# Etch-rate ratio of amorphous to crystalline silicon from the excess free energy

**Problem.** Amorphous and crystalline silicon are etched in HCl at the same temperature and in the same gas. The free energy of the amorphous solid exceeds that of the crystal by $\Delta G_{ac}$ per atom. Derive the ratio of the etch rates when the prefactors are equal and the activation free energy is lowered by $\alpha\,\Delta G_{ac}$. Find the conditions under which the ratio takes the thermodynamic value $\exp(\Delta G_{ac}/kT)$, and evaluate the results for a model system at 700 °C.

## Premises and conventions

The index $i$ stands for $a$ (amorphous) or $c$ (crystalline). Free energies are per atom or per molecule, $k$ is Boltzmann's constant and $T$ the absolute temperature. The etch rate $E_i$ is the speed at which a surface recedes, so a negative $E_i$ means growth.

**P1. Solids.** Both surfaces are flat, and both solids have the same volume $\Omega$ per atom. The amorphous solid does not crystallise or relax during the etch, so it has a definite chemical potential. We define

$$\Delta G_{ac}=\mu_a-\mu_c>0,\qquad g=\frac{\Delta G_{ac}}{kT}.$$

**P2. Reaction.** The model has one overall reaction,

$$\mathrm{Si(s)+2\,HCl\rightleftharpoons SiCl_2+H_2}.$$

The gases are ideal. The pressures $p_{\mathrm{HCl}}$ and $p_{\mathrm{H_2}}$ are held at the same fixed values at both surfaces. The pressure of SiCl₂ at surface $i$ is written $p_i$.

**P3. Forward rate.** One step determines the rate, and one passage through it removes one Si atom. Its rate has the transition-state form

$$E_i^{+}=A_i\exp\!\left(-\frac{G_i^{\ddagger}}{kT}\right),$$

where $G_i^{\ddagger}$ is the activation free energy with the gases in their standard states. The prefactor $A_i$ contains the atomic volume, the density of reactive sites, the attempt frequency and the dependence on $p_{\mathrm{HCl}}$ and $p_{\mathrm{H_2}}$. It is independent of $p_i$, and $A_a=A_c=A$.

**P4. Linear free-energy relation.** With a constant $\alpha$ in the range $0\le\alpha\le1$,

$$G_a^{\ddagger}=G_c^{\ddagger}-\alpha\,\Delta G_{ac}.$$

**P5. Reverse rate.** Etching and redeposition pass through the same transition state, and all other steps are at equilibrium. Detailed balance then relates the reverse rate $E_i^{-}$ to the reaction free energy $\Delta_rG_i$:

$$\frac{E_i^{-}}{E_i^{+}}=\exp\!\left(\frac{\Delta_rG_i}{kT}\right),\qquad E_i=E_i^{+}-E_i^{-}.$$

**P6. Transport.** In the steady state, SiCl₂ leaves each surface with the molecular flux $h_m(p_i-p_\infty)/kT$. The mass-transfer coefficient $h_m$ and the SiCl₂ pressure $p_\infty$ in the bulk gas are the same for both surfaces. The two surfaces do not exchange product laterally.

The results below hold under these premises.

## Step 1. Ratio of the forward rates

Divide the two rates of P3. The prefactors cancel:

$$\frac{E_a^{+}}{E_c^{+}}=\exp\!\left(\frac{G_c^{\ddagger}-G_a^{\ddagger}}{kT}\right).$$

By P4 the numerator of the exponent is $\alpha\,\Delta G_{ac}$, so

$$\boxed{\frac{E_a^{+}}{E_c^{+}}=\exp\!\left(\frac{\alpha\,\Delta G_{ac}}{kT}\right)=e^{\alpha g}}\tag{1}$$

The barrier $G_c^{\ddagger}$ itself has dropped out.

To interpret $\alpha$, write the barrier as the free energy $G_i^{\mathrm{TS}}$ of the transition state minus that of the reactants. The reactants are one atom of the solid, with free energy $\mu_i$, and gas molecules common to both cases. Hence

$$G_a^{\ddagger}-G_c^{\ddagger}=\left(G_a^{\mathrm{TS}}-G_c^{\mathrm{TS}}\right)-\Delta G_{ac},$$

and comparison with P4 gives

$$G_a^{\mathrm{TS}}-G_c^{\mathrm{TS}}=(1-\alpha)\,\Delta G_{ac}.\tag{2}$$

At $\alpha=0$ the transition state keeps the whole excess free energy, and the forward rates are equal. At $\alpha=1$ it keeps none, and the whole excess is subtracted from the barrier.

## Step 2. Ratio of the equilibrium pressures

An ideal gas $j$ has the chemical potential $\mu_j^{\circ}+kT\ln(p_j/p^{\circ})$. The reaction has two gas molecules on each side, so the standard pressure $p^{\circ}$ cancels from the logarithm:

$$\Delta_rG_i=\mu^{\circ}_{\mathrm{SiCl_2}}+\mu^{\circ}_{\mathrm{H_2}}-2\mu^{\circ}_{\mathrm{HCl}}-\mu_i+kT\ln\frac{p_i\,p_{\mathrm{H_2}}}{p_{\mathrm{HCl}}^{2}}.$$

Setting $\Delta_rG_i=0$ gives the SiCl₂ pressure in equilibrium with solid $i$:

$$p_i^{\mathrm{eq}}=\frac{p_{\mathrm{HCl}}^{2}}{p_{\mathrm{H_2}}}\exp\!\left(\frac{\mu_i+2\mu^{\circ}_{\mathrm{HCl}}-\mu^{\circ}_{\mathrm{SiCl_2}}-\mu^{\circ}_{\mathrm{H_2}}}{kT}\right).$$

By P2 all gas terms are the same for the two solids. Therefore

$$\frac{p_a^{\mathrm{eq}}}{p_c^{\mathrm{eq}}}=\exp\!\left(\frac{\Delta G_{ac}}{kT}\right)=e^{g}.\tag{3}$$

This ratio contains no kinetic parameter, and we call it the thermodynamic value. Subtracting the equilibrium condition from the expression for $\Delta_rG_i$ also gives

$$\Delta_rG_i=kT\ln\frac{p_i}{p_i^{\mathrm{eq}}}.\tag{4}$$

## Step 3. Net rate at a surface

Insert (4) into P5. The reverse rate is $E_i^{-}=E_i^{+}p_i/p_i^{\mathrm{eq}}$, and the net rate is

$$E_i=E_i^{+}\left(1-\frac{p_i}{p_i^{\mathrm{eq}}}\right).\tag{5}$$

At equal surface pressures $p_a=p_c>0$, equations (1) and (3) give

$$\frac{E_a^{-}}{E_c^{-}}=e^{\alpha g}\,e^{-g}=e^{-(1-\alpha)g}.\tag{6}$$

This agrees with (2): redeposition starts from the same gas on both surfaces and must reach a transition state that lies higher by $(1-\alpha)\Delta G_{ac}$ on the amorphous one. The forward ratio (1) divided by the reverse ratio (6) is $e^{g}$ for every $\alpha$, as (3) requires.

## Step 4. Removal of the product

Each etched atom yields one SiCl₂ molecule. In the steady state the atom flux $E_i/\Omega$ therefore equals the transport flux of P6:

$$E_i=\frac{\Omega h_m}{kT}\,(p_i-p_\infty).\tag{7}$$

Define the Damköhler number, which compares the forward rate with the transport rate at the equilibrium pressure:

$$D_i=\frac{E_i^{+}\,kT}{\Omega h_m\,p_i^{\mathrm{eq}}}.$$

Equating (5) and (7) gives $D_i\,(p_i^{\mathrm{eq}}-p_i)=p_i-p_\infty$, whose solution is

$$p_i=\frac{p_\infty+D_i\,p_i^{\mathrm{eq}}}{1+D_i}.\tag{8}$$

Substitution into (5) yields

$$E_i=\frac{E_i^{+}}{1+D_i}\left(1-\frac{p_\infty}{p_i^{\mathrm{eq}}}\right).\tag{9}$$

Now refer both surfaces to the crystal. Put $D=D_c$, and let $s=p_\infty/p_c^{\mathrm{eq}}$ be the saturation ratio of the bulk gas with respect to the crystal. Equations (1) and (3) give $D_a=D\,e^{-(1-\alpha)g}$ and $p_\infty/p_a^{\mathrm{eq}}=s\,e^{-g}$, so

$$E_c=E_c^{+}\,\frac{1-s}{1+D},\qquad E_a=E_c^{+}\,e^{\alpha g}\,\frac{1-s\,e^{-g}}{1+D\,e^{-(1-\alpha)g}}.\tag{10}$$

Both solids are etched for $0\le s<1$. In that range the ratio of the net rates is

$$\boxed{\frac{E_a}{E_c}=e^{\alpha g}\cdot\frac{1+D}{1+D\,e^{-(1-\alpha)g}}\cdot\frac{1-s\,e^{-g}}{1-s}}\tag{11}$$

The three factors describe the surface kinetics, the transport and the saturation of the gas, in that order.

## Step 5. Limits and bounds

**Kinetic limit.** For $s=0$ and $D\to0$, equation (8) gives $p_i/p_i^{\mathrm{eq}}\to0$, so the reverse reaction stops. The last two factors of (11) become 1, and

$$\frac{E_a}{E_c}=\exp\!\left(\frac{\alpha\,\Delta G_{ac}}{kT}\right).\tag{12}$$

The forward ratio (1) is thus the ratio of the net rates for reaction-controlled etching in a gas free of product.

**Thermodynamic value.** Keep $s=0$. For $\alpha=1$ the transport factor equals 1 at every $D$. For $D\to\infty$ it tends to $e^{(1-\alpha)g}$ at every $\alpha$. In either case

$$\frac{E_a}{E_c}=\exp\!\left(\frac{\Delta G_{ac}}{kT}\right).\tag{13}$$

In the first case the two transition states have the same free energy, by (2). In the second, (8) shows that each surface is in equilibrium with the adjacent gas, and (7) makes each rate proportional to $p_i^{\mathrm{eq}}$.

**Bounds in a gas free of product.** Put $b=e^{-(1-\alpha)g}$, which satisfies $0<b\le1$ by P1 and P4. Then

$$\frac{d}{dD}\,\frac{1+D}{1+bD}=\frac{1-b}{(1+bD)^{2}}\ge0.$$

The ratio therefore moves monotonically from (12) to (13) as $D$ increases:

$$e^{\alpha g}\le\frac{E_a}{E_c}\le e^{g}\qquad(s=0).\tag{14}$$

**Gas that contains product.** The saturation factor increases with $s$, because

$$\frac{d}{ds}\,\frac{1-s\,e^{-g}}{1-s}=\frac{1-e^{-g}}{(1-s)^{2}}>0.$$

It diverges as $s\to1$, where $E_c$ vanishes while $E_a$ stays positive. The upper bound in (14) thus does not extend to $s>0$. For $D\to0$ the ratio reaches $e^{g}$ when $e^{\alpha g}(1-s\,e^{-g})=e^{g}(1-s)$. This equation is linear in $s$ and has the solution

$$s^{*}=\frac{1-e^{-(1-\alpha)g}}{1-e^{-(2-\alpha)g}}.\tag{15}$$

Beyond $s=1$, equation (10) gives $E_c<0$ and $E_a>0$ in the interval

$$1<s<e^{g}.\tag{16}$$

In this selectivity window the crystal grows while the amorphous solid is etched. Its limits are independent of $\alpha$ and $D$.

## Step 6. Temperature dependence

Write $\Delta G_{ac}=\Delta H_{ac}-T\Delta S_{ac}$, and define the apparent activation energy by $Q_i=-k\,d\ln E_i/d(1/T)$. The Gibbs–Helmholtz relation reads $d(\Delta G_{ac}/T)/d(1/T)=\Delta H_{ac}$. Applying it to the logarithm of (12) gives, in the kinetic limit,

$$Q_c-Q_a=k\,\frac{d\ln(E_a/E_c)}{d(1/T)}=\alpha\,\Delta H_{ac}.\tag{17}$$

The difference of the Arrhenius slopes is set by the excess enthalpy. For $\alpha\,\Delta H_{ac}>0$ the ratio (12) rises as the temperature is lowered.

## Numerical illustration

Take the model system in HCl at 700 °C, so that $T$ = 973.15 K and $kT$ = 0.0839 eV. Assume an excess enthalpy $\Delta H_{ac}$ = 0.12 eV per atom, an excess entropy $\Delta S_{ac}/k$ = 0.2 and a coefficient $\alpha$ = 0.6. These three are assumed parameters, and the results are those of the model.

The excess free energy is $\Delta G_{ac}$ = 0.103 eV, which gives $g$ = 1.23. The barrier is lowered by $\alpha\,\Delta G_{ac}$ = 61.9 meV, and by (17) the apparent activation energies in the kinetic limit differ by 72 meV.

Let an amorphous layer of thickness $d$ = 10 nm be cleared from a dielectric while a crystalline area is exposed to the same gas. Clearing takes the time $d/E_a$, during which the crystal loses the thickness $d\,E_c/E_a$. Equation (11) gives the following values for chosen $D$ and $s$.

| Condition | $D$ | $s$ | $E_a/E_c$ | Crystal lost (nm) |
|---|---|---|---|---|
| Kinetic limit | $\to0$ | 0 | 2.09 | 4.78 |
| Mixed control | 2 | 0 | 2.83 | 3.54 |
| Transport limit | $\to\infty$ | 0 | 3.42 | 2.92 |
| Reaction control, product present | $\to0$ | 0.8 | 8.02 | 1.25 |
| Mixed control, product present | 2 | 0.8 | 10.8 | 0.924 |

The first three rows obey (14). The fourth exceeds the thermodynamic value because its saturation ratio lies above $s^{*}$ = 0.473, from (15). By (16), the crystal grows while the amorphous layer is etched for $s$ between 1 and 3.42.

The limits and bounds of Step 5 appear in the plot of the ratio (11) against $D$ for three saturation ratios, at 700 °C and $\alpha$ = 0.6. In a gas free of product the ratio rises from the kinetic limit $e^{\alpha g}$ = 2.09 to the thermodynamic value $e^{g}$ = 3.42, with the crossover at $D$ of order 1. Product in the gas multiplies the whole curve by the saturation factor, so the curve for $s=s^{*}$ starts at the thermodynamic value and the curve for $s$ = 0.8 lies above it at every $D$.

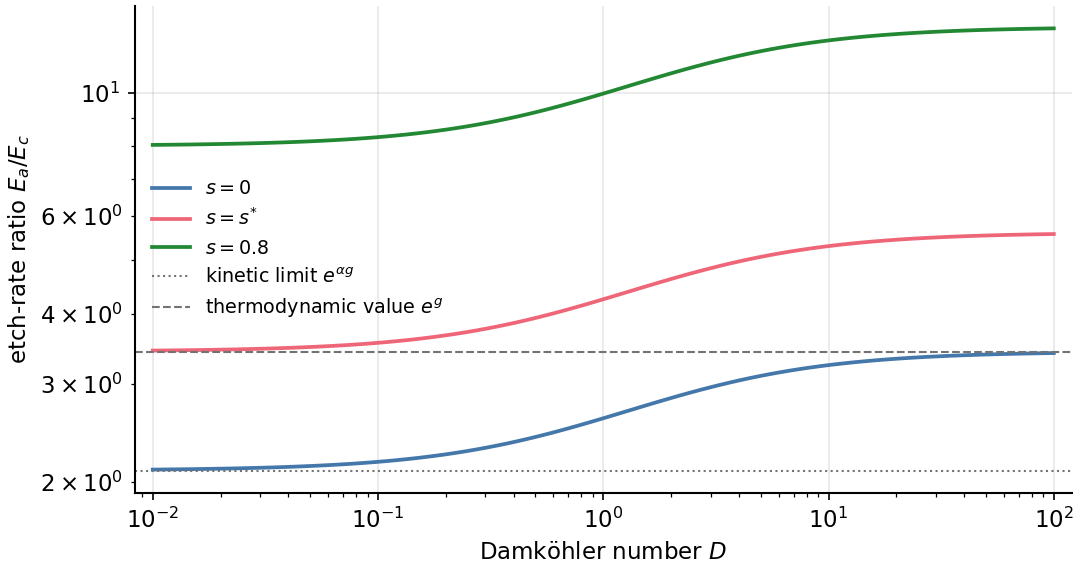

For reaction-controlled etching in a gas free of product, the model gives **$E_a/E_c$ = 2.09** at $\alpha$ = 0.6, and the thermodynamic value **3.42** at $\alpha=1$.